# Dimethylzinc turn-off in InP growth: a wrong exponential fit and its repair

## The model line

Dimethylzinc (DMZn) reaches an InP reactor through a tube of length $L$ and diameter $d$, with wall-to-volume ratio $s=4/d$. Assume isothermal plug flow at speed $U$, without axial diffusion or decomposition. The wall coverage $q$ is in local Langmuir equilibrium with the gas number density $c$. With position $z$, site density $\Gamma_m$ and Langmuir constant $K$,

$$\frac{\partial(c+sq)}{\partial t}+U\frac{\partial c}{\partial z}=0,\qquad q=\frac{\Gamma_mKc}{1+Kc}.\tag{1}$$

Take the assumed values $L$ = 2 m, $d$ = 4 mm, $U$ = 1 m/s, $\Gamma_m$ = 10¹⁴ cm⁻², $K$ = 10⁻¹³ cm³ and feed $c_0$ = 10¹⁴ cm⁻³. All results belong to this model. They give $\tau=L/U$ = 2 s, $A=s\Gamma_mK$ = 100 and $Kc_0$ = 10.

The line is equilibrated with the feed, which is switched off at $t=0$. When does the outlet fall to a fraction $f$ = 0.01 of $c_0$?

## The wrong attempt

The model's outlet starts falling at $t_1$ = 3.65 s and reaches $c_0/2$ at $t_h$ = 7.56 s. Fit an exponential through these points:

$$c=c_0e^{-(t-t_1)/\tau_e}\qquad\textbf{(wrong)}.\tag{2}$$

Then $\tau_e=(t_h-t_1)/\ln2$ = 5.63 s, and the **wrong** purge time is $t_1+\tau_e\ln(1/f)$ = 29.6 s.

## The symptom

When a clean line is turned on, nothing leaves until a sharp front arrives at $t_{\rm on}$ = 20.2 s. The line therefore stores $Uc_0t_{\rm on}$ molecules per unit cross-section. Turn-off must return them:

$$\int_0^\infty\frac{c(L,t)}{c_0}\,dt=t_{\rm on}.\tag{3}$$

The fit gives $t_1+\tau_e$ = 9.28 s, accounting for just 46% of the stored DMZn.

## The faulty line

Equation (2) assumes that the decay time $-c/(dc/dt)$ is constant. Equation (1) does not imply this: the decay time derived below depends on $c$.

## The mended derivation

By the chain rule, (1) becomes $(1+s\,dq/dc)\,\partial_tc+U\,\partial_zc=0$, with $dq/dc=\Gamma_mK/(1+Kc)^2$. Each concentration thus travels at $U/(1+s\,dq/dc)$ and crosses the line in

$$T(c)=\tau\left[1+\frac{A}{(1+Kc)^2}\right].\tag{4}$$

**Turn-on.** High concentrations overtake low ones and form a front. Equating supply to storage, $Uc_0t_{\rm on}=L[c_0+sq(c_0)]$, gives

$$t_{\rm on}=\frac LU\left[1+\frac{s\Gamma_mK}{1+Kc_0}\right].$$

**Turn-off.** Low concentrations lag behind, so the step spreads. The outlet stays at $c_0$ until $t_1=T(c_0)$. Setting $t=T(c)$ then gives

$$\boxed{(1+Kc)^2=\frac{s\Gamma_mK}{Ut/L-1}}$$

until $c$ reaches zero at $t_2=\tau(1+A)$ = 202 s.

This tail satisfies (3), because its area is $c_0^{-1}\int_0^{c_0}T\,dc=t_{\rm on}$. Its local decay time is

$$-c\,\frac{dT}{dc}=\frac{2\tau AKc}{(1+Kc)^3},$$

which rises from 3.01 s at $c_0$ to a maximum of 59.3 s at $Kc=1/2$. The fit sampled the fast beginning.

## The size of the error

Let InP growth continue during the purge at an assumed 0.5 nm/s.

| Quantity | Exponential (wrong) | Langmuir tail |
|---|---|---|
| Time to reach $fc_0$ | 29.6 s | 167 s |
| InP grown by then | 14.8 nm | 83.6 nm |
| $c/c_0$ at 29.6 s | 0.01 | 0.169 |

The fit underestimates the purge time, and the thickness grown under the tail, by a factor of 5.7. When it declares the purge complete, the DMZn supply is still 17 times the target.

How does the error depend on the target chosen? The plot shows both purge times against $f$, with $\tau$ = 2 s, $A$ = 100 and $Kc_0$ = 10 held fixed. They agree at the two fitted points, $f=1$ and $f=1/2$, but at lower targets the fit adds only $\tau_e\ln 10$ = 13.0 s per decade, while the Langmuir time climbs steeply and then levels off toward $t_2$ = 202 s.

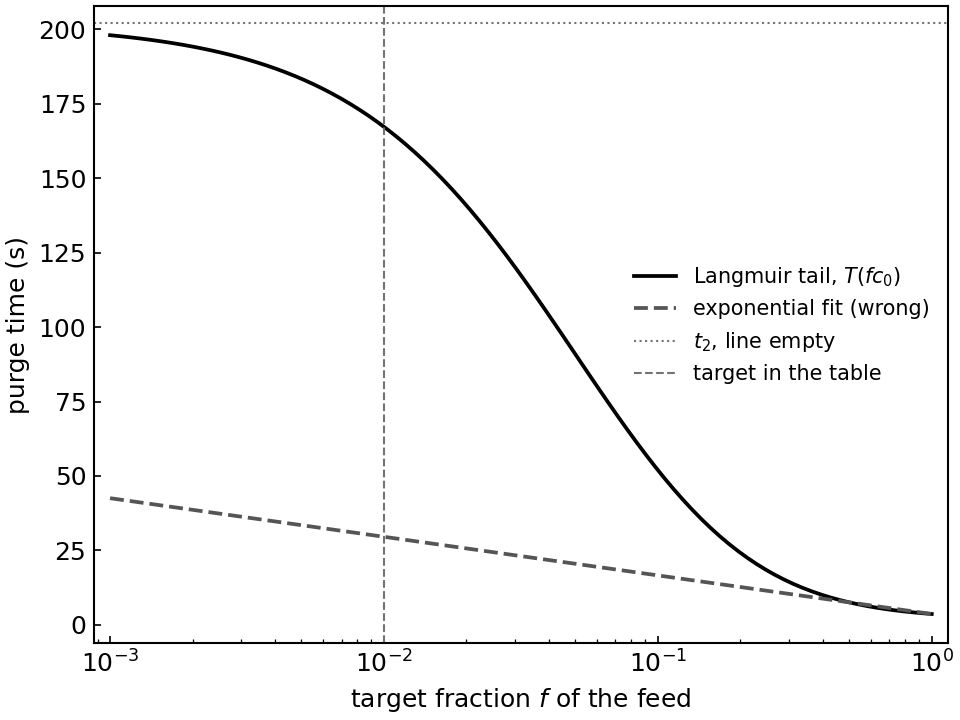

